The manuscript concludes that a plain elastic band with an odd number of images makes the discretisation error negligible for ion hops through a window. Panel (a) does not establish this. The low points at odd $N$ stay level as images are added, so refinement is not what makes them low. With the saddle curvature $|\lambda_1|=176$ eV/nm², their height of about 0.0012 eV gives a distance from the saddle of

$$s=\sqrt{2\times0.0012/176}\approx0.0037\ \text{nm}.$$

This is how far the saddle lies from the band's midpoint in this one model hop.

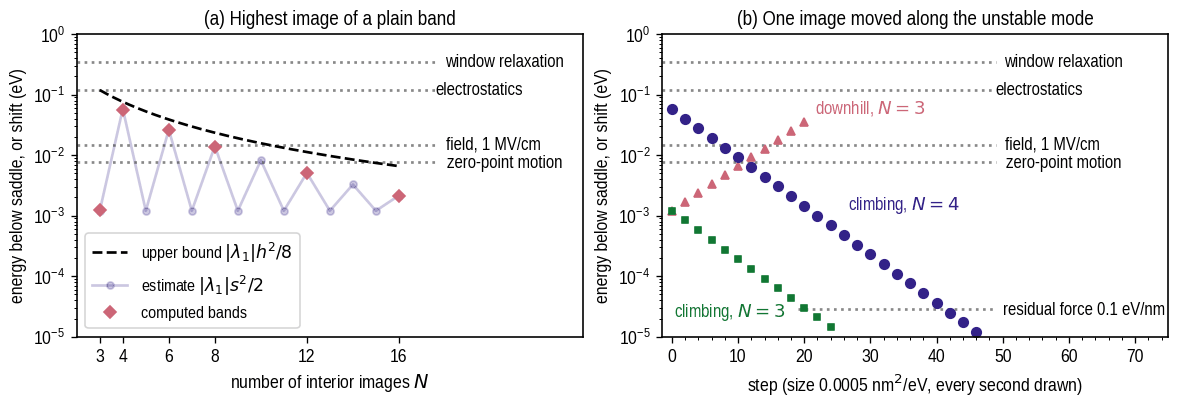

Another hop of equal length and curvature could have its saddle midway between two images. Its error would then lie on the dashed curve. At $N=3$, the dotted line which that curve meets names the physical effect that the error would rival. Only near the right-hand end does the curve pass below zero-point motion.

The authors should either locate the saddle for each hop or let the highest image climb, then confirm one negative Hessian eigenvalue. In the quadratic estimate of panel (b), the blue circles eventually cross the residual-force line, near $3\times10^{-5}$ eV. That is some 4000 times smaller than the electrostatic shift of 0.12 eV, so beyond this point effort belongs in the energy model, not the band.